# Onsager relations and crystal symmetry: Hall coefficients and the Seitz form

## Premises and conventions

A homogeneous crystal at uniform temperature lies in a uniform static magnetic field $\mathbf B$. Vectors are columns, $\mathbf 1$ is the unit matrix, and $\mathrm T$ marks the transpose. The cross product is written as an antisymmetric matrix, $W(\mathbf x)\,\mathbf y=\mathbf x\times\mathbf y$, and $W$ without an argument means

$$W=W(\mathbf B)=\begin{pmatrix}0&-B_z&B_y\\ B_z&0&-B_x\\ -B_y&B_x&0\end{pmatrix}.\tag{1}$$

In a cubic crystal $x,y,z$ are the cube axes. In a hexagonal crystal $z$ is the sixfold axis and $x$ is a twofold axis.

**P1. Linear response.** The electric field and the steady current density obey $\mathbf E=\rho(\mathbf B)\,\mathbf J$. The resistivity tensor $\rho$ is invertible and has a power series about $\mathbf B=0$, whose term of order $k$ is written $\rho^{(k)}$.

**P2. Onsager reciprocity.** The crystal is close to thermal equilibrium and has no magnetic order, and its microscopic dynamics is invariant under time reversal combined with $\mathbf B\to-\mathbf B$. Onsager's theorem then gives $\sigma(\mathbf B)=\sigma(-\mathbf B)^{\mathrm T}$ for the conductivity $\sigma=\rho^{-1}$. Inversion of a matrix commutes with transposition, so

$$\rho_{ij}(\mathbf B)=\rho_{ji}(-\mathbf B).\tag{2}$$

**P3. Neumann's principle.** Each orthogonal matrix $g$ of the crystal's point group leaves the relation between $\mathbf E$, $\mathbf J$ and $\mathbf B$ unchanged. Since $\mathbf E$ and $\mathbf J$ are polar vectors and $\mathbf B$ is axial,

$$\rho\big((\det g)\,g\mathbf B\big)=g\,\rho(\mathbf B)\,g^{\mathrm T}.\tag{3}$$

**P4. Valley model, for statement 4.** Carriers of charge $q$ and total density $N$ are shared equally among spheroidal valleys. The unit vectors $\mathbf a$ along the valley axes form one of the cubic families $\langle100\rangle$, $\langle111\rangle$ or $\langle110\rangle$. A valley has transverse mass $m_t$, longitudinal mass $Km_t$ with $K>0$, and mass tensor

$$m=m_t\left[\mathbf 1+(K-1)\,\mathbf a\mathbf a^{\mathrm T}\right].$$

Its carriers fall into finitely many groups, each with a scalar relaxation time $\tau$ independent of the field. The times and the fractions of carriers in the groups are the same in every valley. The drift velocity $\mathbf v$ of a group obeys

$$m\mathbf v/\tau=q\,(\mathbf E+\mathbf v\times\mathbf B).\tag{4}$$

## Statements

**1. Parity.** Under P1 and P2 the terms of $\rho$ of even order in $\mathbf B$ are symmetric and those of odd order are antisymmetric. The first-order term defines the Hall tensor $R$:

$$\mathbf E=\rho^{(0)}\mathbf J+(R\mathbf B)\times\mathbf J+\rho^{(2)}\mathbf J+O(B^3).\tag{5}$$

**2. Hall coefficients.** Under P1 to P3 a crystal of class $m\bar3m$ has one Hall constant, $R=R_0\mathbf 1$. A crystal of class $6/mmm$ has two, $R=\mathrm{diag}(R_\perp,R_\perp,R_\parallel)$, where the subscript gives the direction of $\mathbf B$ relative to the sixfold axis. For a field perpendicular to the current and at an angle $\theta$ to that axis, the low-field Hall coefficient is

$$R_H(\theta)=R_\parallel\cos^2\theta+R_\perp\sin^2\theta.\tag{6}$$

**3. Seitz form.** Under P1 to P3 a crystal of class $m\bar3m$ has $\rho^{(0)}=\rho_0\mathbf 1$. For current along the unit vector $\mathbf u$, the change $\Delta\rho=\mathbf u\cdot\rho(\mathbf B)\mathbf u-\rho_0$ contains three constants $b,c,d$ at second order:

$$\frac{\Delta\rho}{\rho_0}=bB^2+c\,(\mathbf u\cdot\mathbf B)^2+d\sum_i u_i^2B_i^2+O(B^4).\tag{7}$$

**4. Valley relations.** Under P4 the constants satisfy the following relations, with the sign of $d$ holding for $K\neq1$.

| Valley axes | Relation | Sign of $d$ |
|---|---|---|
| $\langle100\rangle$ | $b+c+d=0$ | negative |
| $\langle111\rangle$ | $b+c=0$ | positive |
| $\langle110\rangle$ | $b+c-d=0$ | positive |

## Proof

### Two vector identities

For any matrix $L$ the triple product obeys $(L\mathbf z)\cdot(L\mathbf x\times L\mathbf y)=(\det L)\,\mathbf z\cdot(\mathbf x\times\mathbf y)$. Because $\mathbf y$ and $\mathbf z$ are arbitrary,

$$L^{\mathrm T}\,W(L\mathbf x)\,L=(\det L)\,W(\mathbf x).\tag{8}$$

The expansion $\mathbf x\times(\mathbf y\times\mathbf z)=\mathbf y(\mathbf x\cdot\mathbf z)-\mathbf z(\mathbf x\cdot\mathbf y)$ reads, in matrix form,

$$W(\mathbf x)W(\mathbf y)=\mathbf y\mathbf x^{\mathrm T}-(\mathbf x\cdot\mathbf y)\,\mathbf 1.\tag{9}$$

### Parity in the field

The term $\rho^{(k)}$ is homogeneous of degree $k$, so $\rho^{(k)}(-\mathbf B)=(-1)^k\rho^{(k)}(\mathbf B)$. Equating terms of equal degree in (2) gives

$$\rho^{(k)}_{ij}=(-1)^k\rho^{(k)}_{ji}.$$

Even orders are therefore symmetric and odd orders antisymmetric. Every antisymmetric $3\times3$ matrix equals $W(\mathbf h)$ for one vector $\mathbf h$. For $\rho^{(1)}$ this vector is linear in the field, $\mathbf h=R\mathbf B$, so that $\rho^{(1)}=W(R\mathbf B)$. This proves (5).

An antisymmetric matrix contributes nothing to $\mathbf u\cdot\rho\,\mathbf u$. The resistivity along the current is thus even in $\mathbf B$, which accounts for the order of the remainder in (7).

### Symmetry of the Hall tensor

Equation (3) holds order by order. At order zero it says that $\rho^{(0)}$ commutes with every $g$. For the first order, put $L=g^{\mathrm T}$ and $\mathbf x=g\mathbf h$ in (8), which gives $gW(\mathbf h)g^{\mathrm T}=(\det g)\,W(g\mathbf h)$. Then (3) becomes

$$(\det g)\,W(Rg\mathbf B)=(\det g)\,W(gR\mathbf B)$$

for all $\mathbf B$. The determinants cancel, and $Rg=gR$. The tensors $R$ and $\rho^{(0)}$ thus obey the same point-group condition.

Both groups contain the twofold rotations $\mathrm{diag}(1,-1,-1)$ and $\mathrm{diag}(-1,1,-1)$. Each off-diagonal element of $R$ changes sign under at least one of them and must vanish. For diagonal $R$ the condition becomes

$$(R_{ii}-R_{jj})\,g_{ij}=0\qquad\text{for each pair }i,j.$$

The group $m\bar3m$ consists of all permutation matrices with arbitrary signs of their entries. Every pair $i,j$ has $g_{ij}\neq0$ for some member, so the three diagonal elements are equal. Hence $R=R_0\mathbf 1$ and $\rho^{(0)}=\rho_0\mathbf 1$.

In $6/mmm$ the rotation by $\pi/3$ about $z$ has $g_{xy}=-\sin(\pi/3)\neq0$, which forces $R_{xx}=R_{yy}$. Every operation maps the $z$ axis onto itself, so no element $g_{ij}$ links $z$ with $x$ or $y$, and $R_{zz}$ stays independent. Hence $R=\mathrm{diag}(R_\perp,R_\perp,R_\parallel)$, and likewise $\rho^{(0)}=\mathrm{diag}(\rho_\perp,\rho_\perp,\rho_\parallel)$.

To define the Hall coefficient, take $\mathbf J=J\mathbf u$ and $\mathbf B=B\mathbf n$ with perpendicular unit vectors $\mathbf u$ and $\mathbf n$, and let $\mathbf t=\mathbf n\times\mathbf u$. Reversal of the field removes the even orders:

$$R_H=\lim_{B\to0}\frac{\mathbf t\cdot[\mathbf E(\mathbf B)-\mathbf E(-\mathbf B)]}{2JB}=\mathbf t\cdot(R\mathbf n\times\mathbf u)=\mathbf n\cdot R\,\mathbf n.\tag{10}$$

The last step is a cyclic shift of the triple product together with $\mathbf u\times\mathbf t=\mathbf n$. The result is independent of the direction of the current in the plane normal to the field. It equals $R_0$ in the cubic crystal and gives (6) in the hexagonal one, where $n_z=\cos\theta$. This proves statement 2.

### The second-order term in a cubic crystal

Write $\rho^{(2)}_{ij}=\sum_{k,l}\rho_{ijkl}B_kB_l$. The coefficients are symmetric in $k,l$ by definition and in $i,j$ by statement 1. The factor $\det g$ enters (3) squared at this order, so $\rho_{ijkl}$ is invariant as a polar tensor of rank four.

The reflection $x\to-x$ changes the sign of each component with an odd number of indices $x$, and the other two reflections act similarly. In a nonzero component each index therefore occurs an even number of times. The permutations of the axes reduce these components to three values, $\rho_{xxxx}$, $\rho_{xxyy}$ and $\rho_{xyxy}=\rho_{xyyx}$. Thus

$$\rho^{(2)}_{xx}=\rho_{xxxx}B_x^2+\rho_{xxyy}(B_y^2+B_z^2),\qquad \rho^{(2)}_{xy}=2\rho_{xyxy}B_xB_y,$$

and the other elements follow by permutation. Define

$$b=\frac{\rho_{xxyy}}{\rho_0},\qquad c=\frac{2\rho_{xyxy}}{\rho_0},\qquad d=\frac{\rho_{xxxx}-\rho_{xxyy}-2\rho_{xyxy}}{\rho_0}.$$

With $D=\mathrm{diag}(B_x^2,B_y^2,B_z^2)$ the elements combine into

$$\rho^{(2)}=\rho_0\left[bB^2\,\mathbf 1+c\,\mathbf B\mathbf B^{\mathrm T}+d\,D\right].\tag{11}$$

Each of the three matrices in the bracket satisfies (2) and (3) separately, so these conditions impose no relation among $b$, $c$ and $d$. Multiplying (11) by $\mathbf u$ on both sides gives (7) and proves statement 3.

Particular orientations give the following combinations, of which the first three determine all the constants.

| Current | Field | Coefficient of $B^2$ in $\Delta\rho/\rho_0$ |
|---|---|---|
| $[100]$ | $[010]$ | $b$ |
| $[100]$ | $[100]$ | $b+c+d$ |
| $[110]$ | $[110]$ | $b+c+d/2$ |
| $[111]$ | $[111]$ | $b+c+d/3$ |

### Conductivity of the valley model

Equation (4) can be written $(m/\tau+qW)\mathbf v=q\mathbf E$. Let a bar denote the mean over valleys and angle brackets the mean over groups, weighted by their fractions. Adding the currents gives

$$\sigma=Nq^2\left\langle\overline{(m/\tau+qW)^{-1}}\right\rangle .$$

The inverse mass tensor is $A=m^{-1}=m_t^{-1}[\mathbf 1+(K^{-1}-1)\mathbf a\mathbf a^{\mathrm T}]$, and $\det m=Km_t^3$. For small fields the geometric series gives

$$(m/\tau+qW)^{-1}=\tau A-q\tau^2AWA+q^2\tau^3AWAWA+O(B^3).$$

Identity (8) with $L=A$ and $\mathbf x=m\mathbf B$ reduces the second term. Multiplying that result by $WA$ and using (9) reduces the third:

$$AWA=\frac{W(m\mathbf B)}{Km_t^3},\qquad AWAWA=\frac{\mathbf B\mathbf B^{\mathrm T}-(\mathbf B\cdot m\mathbf B)\,A}{Km_t^3}.\tag{12}$$

The valley means require the second and fourth moments of $\mathbf a$. The matrix $\overline{\mathbf a\mathbf a^{\mathrm T}}$ commutes with the cubic group and has unit trace, so it equals $\mathbf 1/3$. Therefore

$$\overline A=\frac{2+K^{-1}}{3m_t}\,\mathbf 1,\qquad \overline m=\frac{(K+2)\,m_t}{3}\,\mathbf 1.$$

For the fourth moment put $s=\overline{a_x^2a_y^2}$. Averaging $a_x^2(a_x^2+a_y^2+a_z^2)=a_x^2$ gives $\overline{a_x^4}=\tfrac13-2s$. Moments that are odd in any component vanish by reflection. The matrix $\overline{(\mathbf a\cdot\mathbf B)^2\mathbf a\mathbf a^{\mathrm T}}$ thus has the $xx$ element $(\tfrac13-2s)B_x^2+s(B_y^2+B_z^2)$ and the $xy$ element $2sB_xB_y$. In full it is

$$Q=s\left(B^2\mathbf 1+2\mathbf B\mathbf B^{\mathrm T}\right)+\left(\tfrac13-5s\right)D.$$

Multiplying out $\mathbf B\cdot m\mathbf B=m_t[B^2+(K-1)(\mathbf a\cdot\mathbf B)^2]$ with $A$ and averaging then gives

$$\overline{(\mathbf B\cdot m\mathbf B)\,A}=\frac{K^2+K+1}{3K}\,B^2\mathbf 1-\frac{(K-1)^2}{K}\,Q.$$

Introduce the zero-field conductivity, the signed Hall mobility and a positive constant $\gamma$:

$$\sigma_0=\frac{Nq^2\langle\tau\rangle(2+K^{-1})}{3m_t},\qquad \mu_H=\frac{q\langle\tau^2\rangle(K+2)}{m_t\langle\tau\rangle K(2+K^{-1})},\qquad \gamma=\frac{3q^2\langle\tau^3\rangle}{m_t^2\langle\tau\rangle K^2(2+K^{-1})}.$$

Insertion of (12) and of the means into the series yields

$$\frac{\sigma}{\sigma_0}=\mathbf 1-\mu_HW+\gamma S+O(B^3),$$

$$S=K\,\mathbf B\mathbf B^{\mathrm T}-\tfrac13(K^2+K+1)\,B^2\mathbf 1+(K-1)^2Q.$$

### Inversion and the valley relations

The expansion $(\mathbf 1+X)^{-1}=\mathbf 1-X+X^2-\dots$ gives, with $\rho_0=1/\sigma_0$,

$$\frac{\rho}{\rho_0}=\mathbf 1+\mu_HW+\mu_H^2W^2-\gamma S+O(B^3).$$

The linear term identifies the Hall constant, which has the sign of $q$ and is independent of $s$:

$$R_0=\frac{\mu_H}{\sigma_0}=\frac1{Nq}\,\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}\,\frac{3(K+2)}{K(2+K^{-1})^2}.$$

By (9), $W^2=\mathbf B\mathbf B^{\mathrm T}-B^2\mathbf 1$. Comparison of the quadratic terms with (11) gives

$$\begin{aligned}b&=\gamma\left[\tfrac13(K^2+K+1)-s(K-1)^2\right]-\mu_H^2,\\ c&=\mu_H^2-\gamma\left[K+2s(K-1)^2\right],\\ d&=-\gamma(K-1)^2\left(\tfrac13-5s\right).\end{aligned}\tag{13}$$

In the sum $b+c$ the Hall mobility cancels, and $\tfrac13(K^2+K+1)-K=\tfrac13(K-1)^2$. Hence

$$b+c=\gamma(K-1)^2\left(\tfrac13-3s\right),\qquad b+c+d=2s\,\gamma(K-1)^2.\tag{14}$$

It remains to evaluate $s$ for each family.

- For $\langle100\rangle$, each axis has $a_xa_y=0$, so $s=0$. Then $b+c+d=0$ and $d=-\tfrac13\gamma(K-1)^2$.
- For $\langle111\rangle$, each axis has $a_x^2=a_y^2=\tfrac13$, so $s=\tfrac19$. Then $b+c=0$ and $d=\tfrac29\gamma(K-1)^2$.
- For $\langle110\rangle$, two of the six axes have $a_x^2a_y^2=\tfrac14$ and the others give zero, so $s=\tfrac1{12}$. Then $b+c=d=\tfrac1{12}\gamma(K-1)^2$.

This proves statement 4 for any mass ratio and any set of relaxation times allowed by P4. By the table of orientations, $\langle100\rangle$ valleys give no longitudinal magnetoresistance along a cube axis at order $B^2$. For $\langle111\rangle$ valleys with $K\neq1$, the longitudinal coefficients along $[100]$, $[110]$ and $[111]$ stand in the ratio $1:\tfrac12:\tfrac13$.

## Illustration: the two Hall coefficients of a model hexagonal metal

Consider a model wiring metal of class $6/mmm$ with one electron band and one hole band of equal carrier density $N_0$. Each band obeys (4) with a single relaxation time and with charge $-e$ or $+e$, where $e>0$. The mobility tensors $e\tau m^{-1}$ are

$$M_e=\mathrm{diag}(\mu_{e\perp},\mu_{e\perp},\mu_{e\parallel}),\qquad M_h=\mathrm{diag}(\mu_{h\perp},\mu_{h\perp},\mu_{h\parallel}).$$

Solving (4) for $\mathbf E$ gives the resistivities of the separate bands:

$$\rho_h=\frac{M_h^{-1}+W}{N_0e},\qquad \rho_e=\frac{M_e^{-1}-W}{N_0e}.$$

The conductivities add, and $\rho_h^{-1}+\rho_e^{-1}=\rho_e^{-1}(\rho_h+\rho_e)\rho_h^{-1}$. Therefore $\rho=\rho_h(\rho_h+\rho_e)^{-1}\rho_e$, and the field cancels in the middle factor.

Define the diagonal matrices $G=(M_h^{-1}+M_e^{-1})^{-1}$ and $F=M_e(M_e+M_h)^{-1}$. The elements $f_\perp,f_\perp,f_\parallel$ of $F$ are the electrons' shares of the zero-field conductivity along the axes. Since $M_h^{-1}G=F$ and $GM_e^{-1}=\mathbf 1-F$, multiplying out gives

$$N_0e\,\rho=(M_e+M_h)^{-1}+(W-FW-WF)-WGW.\tag{15}$$

The linear term is antisymmetric and the quadratic term symmetric, as statement 1 requires. No higher terms occur, so the quotient in (10) is independent of $B$ in this model. The $ij$ element of the linear term is $(1-f_i-f_j)W_{ij}$. By (1), the $yx$ element carries $B_z$ and the $zy$ element carries $B_x$, so

$$R_\parallel=\frac{1-2f_\perp}{N_0e},\qquad R_\perp=\frac{1-f_\perp-f_\parallel}{N_0e}.\tag{16}$$

Take an assumed density $N_0$ of 10²² cm⁻³ and the following assumed mobilities. All the numbers below are results of this model.

| Band | In the basal plane, cm²/(V s) | Along the sixfold axis, cm²/(V s) |
|---|---|---|
| Electrons | 20 | 30 |
| Holes | 30 | 10 |

The first term of (15) gives $\rho_\perp$ = 1.25 × 10⁻⁷ Ω m and $\rho_\parallel$ = 1.56 × 10⁻⁷ Ω m. The electron shares are $f_\perp$ = 0.400 and $f_\parallel$ = 0.750. Equation (16) then gives $R_\parallel$ = 1.25 × 10⁻¹⁰ m³/C and $R_\perp$ = −9.36 × 10⁻¹¹ m³/C.

Let a single-crystal strip of this metal obey P1 and carry a uniform current $I$, with its thickness $\ell$ along the field and its width $w$ along $\mathbf t$. Define the Hall voltage $V_H$ as $w$ times the part of $\mathbf t\cdot\mathbf E$ that is odd in the field. With $J=I/(w\ell)$ this is $V_H=R_H(\theta)\,IB/\ell$. For a thickness of 200 nm, a current of 0.01 A and a field of 1 T, strips cut at different angles give:

| $\theta$ | $R_H$, m³/C | $V_H$, V |
|---|---|---|
| $0$ | 1.25 × 10⁻¹⁰ | 6.24 × 10⁻⁶ |
| $\pi/6$ | 7.02 × 10⁻¹¹ | 3.51 × 10⁻⁶ |
| $\pi/3$ | −3.90 × 10⁻¹¹ | −1.95 × 10⁻⁶ |
| $\pi/2$ | −9.36 × 10⁻¹¹ | −4.68 × 10⁻⁶ |

The two coefficients have opposite signs because $f_\perp<\tfrac12$ while $f_\perp+f_\parallel>1$. By (6), the Hall voltage of the model therefore passes through zero at $\tan^2\theta_0=-R_\parallel/R_\perp$, that is, with the field at 49.1° to the sixfold axis.

The plot below shows $R_H(\theta)$ from (6) and (16) for three values of the hole mobility $\mu_{h\parallel}$, with $N_0$ and the other three mobilities held fixed, so that all curves start from the same $R_\parallel$. The curve for the assumed 10 cm²/(V s) changes sign at $\theta_0$, while that for 20 cm²/(V s), where $f_\perp+f_\parallel=1$, reaches zero only with the field in the basal plane. At 45 cm²/(V s) the electron shares $f_\perp$ and $f_\parallel$ are equal, and the Hall coefficient is independent of the angle.

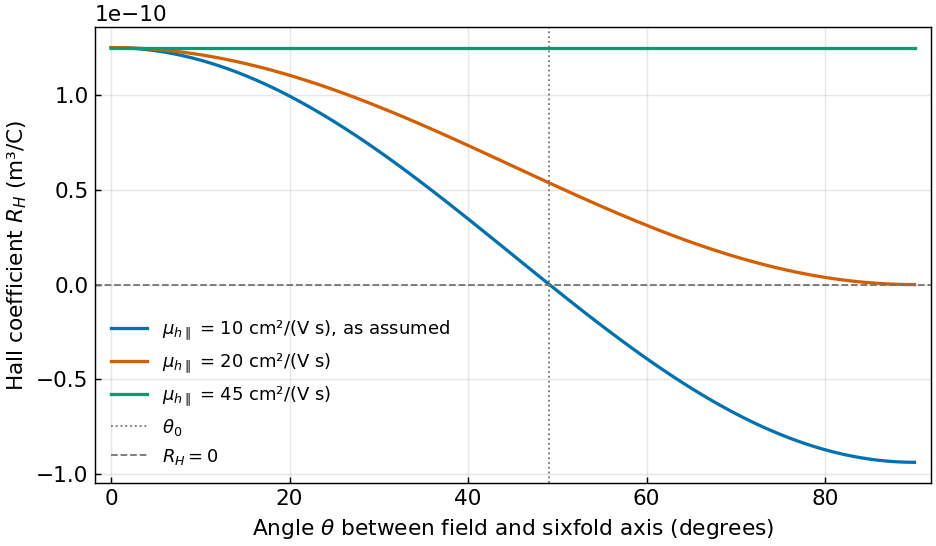

